# Error-rate flattening by threshold-current variation

## Problem

A memory array has circular spin-transfer cells of diameter $d=$ 15 nm. A write pulse has current $I$ and duration $t$. The threshold current $I_c$ differs between cells or between writes, and the overdrive is $i=I/I_c$. Each write has one value of $i$, constant during its pulse.

**Conventions.** The reduced pulse length is $\tau=t/t_D$, where $t_D$ is the time in which a small polar angle of the free-layer magnetization decays by a factor $e$ at zero current. The logarithm is natural. The upper tail of the standard normal distribution is

$$Q(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-u^2/2}\,du=\tfrac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

**Model.** At fixed $i$ the write error rate is

$$w(i,\tau)=\begin{cases}e^{-2(i-1)\tau}, & i>1\\ 1, & i\le 1.\end{cases}$$

Thus $\ln w$ has slope $-2(i-1)$ above threshold, and a subcritical write fails. Thermally activated reversal at $i\le1$ is left out of the model. The overdrive is Gaussian with mean $m$ and standard deviation $s$.

**Data.**

- Mean overdrive $m=$ 1.8, standard deviation $s=$ 0.2.
- Assumed relaxation time $t_D=$ 1 ns.
- Assumed nominal threshold current density $J_0=$ 5 × 10¹⁰ A/m², defined by $I=mJ_0\,\pi d^2/4$.
- Pulse durations 2, 5, 10, 20 and 40 ns.

**Tasks.**

(a) Derive the mean error rate $W(\tau)$ and the range in which it follows a Gaussian-average law.

(b) Find the pulse duration at which that law stops falling, and the floor of $W$ for long pulses.

(c) Tabulate $W$ for the given pulses and compare it with the error rate of identical cells with $i=m$.

(d) Replace the law at fixed $i$ by $w_A=\min[1,\,A\,e^{-2(i-1)\tau}]$ with an assumed amplitude $A=$ 10. Find how the range from (a) and the floor change.

(e) Find the write current that lowers the floor to 10⁻⁶, with the distribution of $I_c$ unchanged.

## Solution

### (a) Mean error rate

Let $\mu=m-1$. The average splits at the threshold $i=1$:

$$W(\tau)=\int_{-\infty}^{1}g(i)\,di+\int_1^\infty g(i)\,e^{-2(i-1)\tau}\,di,\qquad g(i)=\frac{e^{-(i-m)^2/(2s^2)}}{s\sqrt{2\pi}}.$$

The first integral is the probability of a subcritical write, $Q(\mu/s)$. In the second, complete the square:

$$-\frac{(i-m)^2}{2s^2}-2(i-1)\tau=-\frac{(i-i_*)^2}{2s^2}-2\mu\tau+2s^2\tau^2,\qquad i_*=m-2s^2\tau.$$

The weighted integrand is again a Gaussian of width $s$, with its center moved down from $m$ to $i_*$. Define

$$G(\tau)=e^{-2\mu\tau+2s^2\tau^2},\qquad y(\tau)=\frac{1-i_*}{s}=2s\tau-\frac{\mu}{s}.$$

The part of the shifted Gaussian above $i=1$ has weight $Q(y)$, so

$$\boxed{W(\tau)=Q\!\left(\frac{\mu}{s}\right)+G(\tau)\,Q(y)}$$

Two bounds give the range of the law $W\sim G$:

- Since $w\le e^{-2(i-1)\tau}$ for every $i$, the mean obeys $W\le G$.
- If $i_*>1$, then $y<0$ and $Q(y)>\tfrac12$, so $W>G/2$.

Hence, for $\tau<\mu/(2s^2)$,

$$\tfrac12\,G(\tau)<W(\tau)\le G(\tau).$$

In this range the mean error rate follows $\exp[-2(m-1)\tau+2s^2\tau^2]$ to within a factor of two. The slope of the law is

$$\frac{d\ln G}{d\tau}=-2\mu+4s^2\tau=-2(i_*-1).$$

The curve flattens because longer pulses move the dominant errors toward writes with smaller overdrive.

### (b) Onset and floor

The slope of $\ln G$ vanishes when $i_*=1$, at

$$\tau_f=\frac{m-1}{2s^2}=\text{ }$$ 10, or $t_f=\tau_f t_D=$ 10 ns.

There $y=0$ and $G(\tau_f)=e^{-\mu^2/(2s^2)}$. The mean error rate at this point is

$$W(\tau_f)=Q\!\left(\frac{\mu}{s}\right)+\tfrac12\,e^{-\mu^2/(2s^2)},$$

which equals 1.99 × 10⁻⁴.

For $\tau>\tau_f$ the function $G$ rises again, while $W$ continues to fall, because $w$ falls with $\tau$ for each $i>1$. To find the limit, use

$$-2\mu\tau+2s^2\tau^2=\frac{y^2}{2}-\frac{\mu^2}{2s^2}.$$

For $y>0$, inserting the factor $u/y\ge1$ in the integral for $Q(y)$ gives

$$Q(y)<\frac{1}{\sqrt{2\pi}}\int_y^\infty\frac{u}{y}\,e^{-u^2/2}\,du=\frac{e^{-y^2/2}}{y\sqrt{2\pi}}.$$

Therefore

$$0<W(\tau)-Q\!\left(\frac{\mu}{s}\right)<\frac{e^{-\mu^2/(2s^2)}}{y\sqrt{2\pi}}\longrightarrow0\qquad(\tau\to\infty).$$

The floor is the subcritical probability:

$$\boxed{W_\infty=Q\!\left(\frac{m-1}{s}\right)<\frac{s}{(m-1)\sqrt{2\pi}}\,e^{-(m-1)^2/(2s^2)}}$$

With $(m-1)/s=$ 4, the floor is $W_\infty=$ 3.17 × 10⁻⁵. The exponential alone is 3.35 × 10⁻⁴; the ratio of the floor to it is 0.0944. The exponential thus sets the exponent of the floor, and the tail function supplies its prefactor.

If $i$ varies between cells, $W_\infty$ is the expected fraction of cells that fail at each write. If $i$ is drawn anew for each write, it is the failure probability of each write in the long-pulse limit.

### (c) Values for the given pulses

For identical cells with $i=m$, the error rate is $e^{-2\mu\tau}$.

| $t$ (ns) | $\tau$ | Identical cells | $G(\tau)$ | $W(\tau)$ |
|---:|---:|---:|---:|---:|
| 2 | 2 | 0.0408 | 0.0561 | 0.0561 |
| 5 | 5 | 3.35 × 10⁻⁴ | 0.00248 | 0.00245 |
| 10 | 10 | 1.13 × 10⁻⁷ | 3.35 × 10⁻⁴ | 1.99 × 10⁻⁴ |
| 20 | 20 | 1.27 × 10⁻¹⁴ | 1 | 6.33 × 10⁻⁵ |
| 40 | 40 | 1.60 × 10⁻²⁸ | 6.24 × 10²⁷ | 4.27 × 10⁻⁵ |

At 10 ns, variation raises the mean error rate by a factor 1770 over that of identical cells.

The mean error rate $W$ bends away from the straight line of identical cells and flattens toward the floor $W_\infty$, while $G$ turns upward at $t_f=$ 10 ns. The error rates are plotted on a logarithmic scale against the pulse duration, with $m=$ 1.8, $s=$ 0.2 and $t_D=$ 1 ns held fixed.

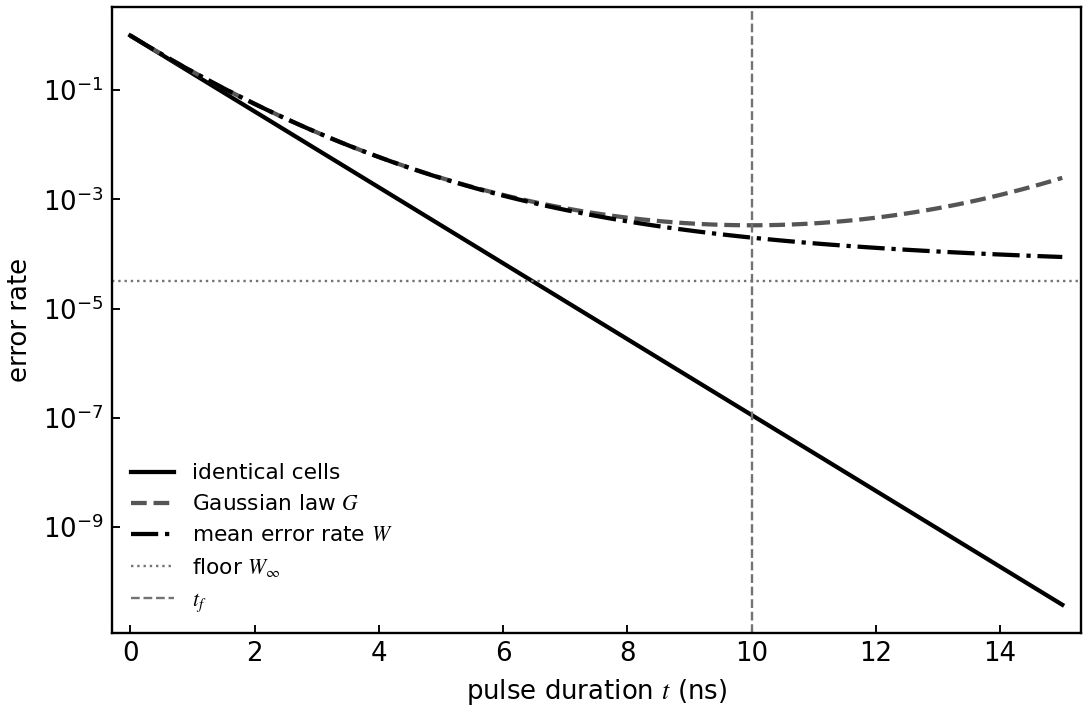

The row at 20 ns has $\tau=2\tau_f$. There $G=1$ and $y=\mu/s$, so $W=2W_\infty$: the mean error rate is twice its floor. At 40 ns, $G$ exceeds one and cannot represent a probability, while $W$ stays above the floor and below its value at 20 ns.

### (d) Effect of an error amplitude

For $A\ge1$, the law $w_A$ reaches one at

$$i_A=1+\frac{\ln A}{2\tau}.$$

Splitting the average at $i_A$ and completing the same square gives

$$W_A(\tau)=Q\!\left(\frac{m-i_A}{s}\right)+A\,G(\tau)\,Q\!\left(\frac{i_A-i_*}{s}\right).$$

The argument of (a) now gives $AG/2<W_A\le AG$ if $i_*>i_A$. This condition reads

$$4s^2\tau^2-2\mu\tau+\ln A<0.$$

For $\mu^2>4s^2\ln A$ it holds between the two roots

$$\tau_\pm=\frac{\mu\pm\sqrt{\mu^2-4s^2\ln A}}{4s^2}.$$

With $A=$ 10, the range is from $t_-=$ 1.74 ns to $t_+=$ 8.26 ns. At 5 ns, inside this range, $AG=$ 0.0248 and $W_A=$ 0.0221.

The range closes when $A$ reaches $e^{\mu^2/(4s^2)}=$ 54.6. For $A=1$ the roots are $0$ and $\mu/(2s^2)$, which returns the range of (a).

The floor does not change. As $\tau\to\infty$, $i_A\to1$, so for each fixed $i>1$ the error rate $w_A$ tends to zero, while for $i\le1$ it equals one. Since $0\le w_A\le1$, dominated convergence gives $W_A\to Q(\mu/s)=W_\infty$ for every finite $A\ge1$.

### (e) Current for a lower floor

The nominal threshold current is

$$I_0=J_0\,\frac{\pi d^2}{4},$$

which gives $I_0=$ 8.84 µA. The original write current is $I=mI_0=$ 15.9 µA.

Multiplying the current by $k$ multiplies every $i=I/I_c$ by $k$. The mean becomes $km$ and the standard deviation $ks$, so the floor becomes

$$W_\infty(k)=Q\!\left(\frac{km-1}{ks}\right).$$

Let $z$ satisfy $Q(z)=$ 10⁻⁶; its value is $z=$ 4.75. Setting $(km-1)/(ks)=z$ and solving for $k$ gives

$$k=\frac{1}{m-zs},\qquad zs<m.$$

Here $k=$ 1.18, and the required write current is

$$I'=kmI_0,$$

or $I'=$ 18.7 µA. The onset of flattening for the model of (a) is then

$$t_f'=\frac{km-1}{2k^2s^2}\,t_D,$$

which is 10.1 ns. The larger current lowers the floor because fewer values of $I_c$ lie above it; a longer pulse at the original current cannot bring $W$ below the original $W_\infty$.

## Answers

- **Law before flattening:** $W\sim\exp[-2(m-1)\tau+2s^2\tau^2]$, within a factor of two up to $t_f=$ 10 ns.
- **Floor:** $W_\infty=Q[(m-1)/s]=$ 3.17 × 10⁻⁵.
- **With amplitude $A=$ 10:** the range is 1.74 ns to 8.26 ns, with the same floor.
- **Current for a floor of 10⁻⁶:** $I'=$ 18.7 µA.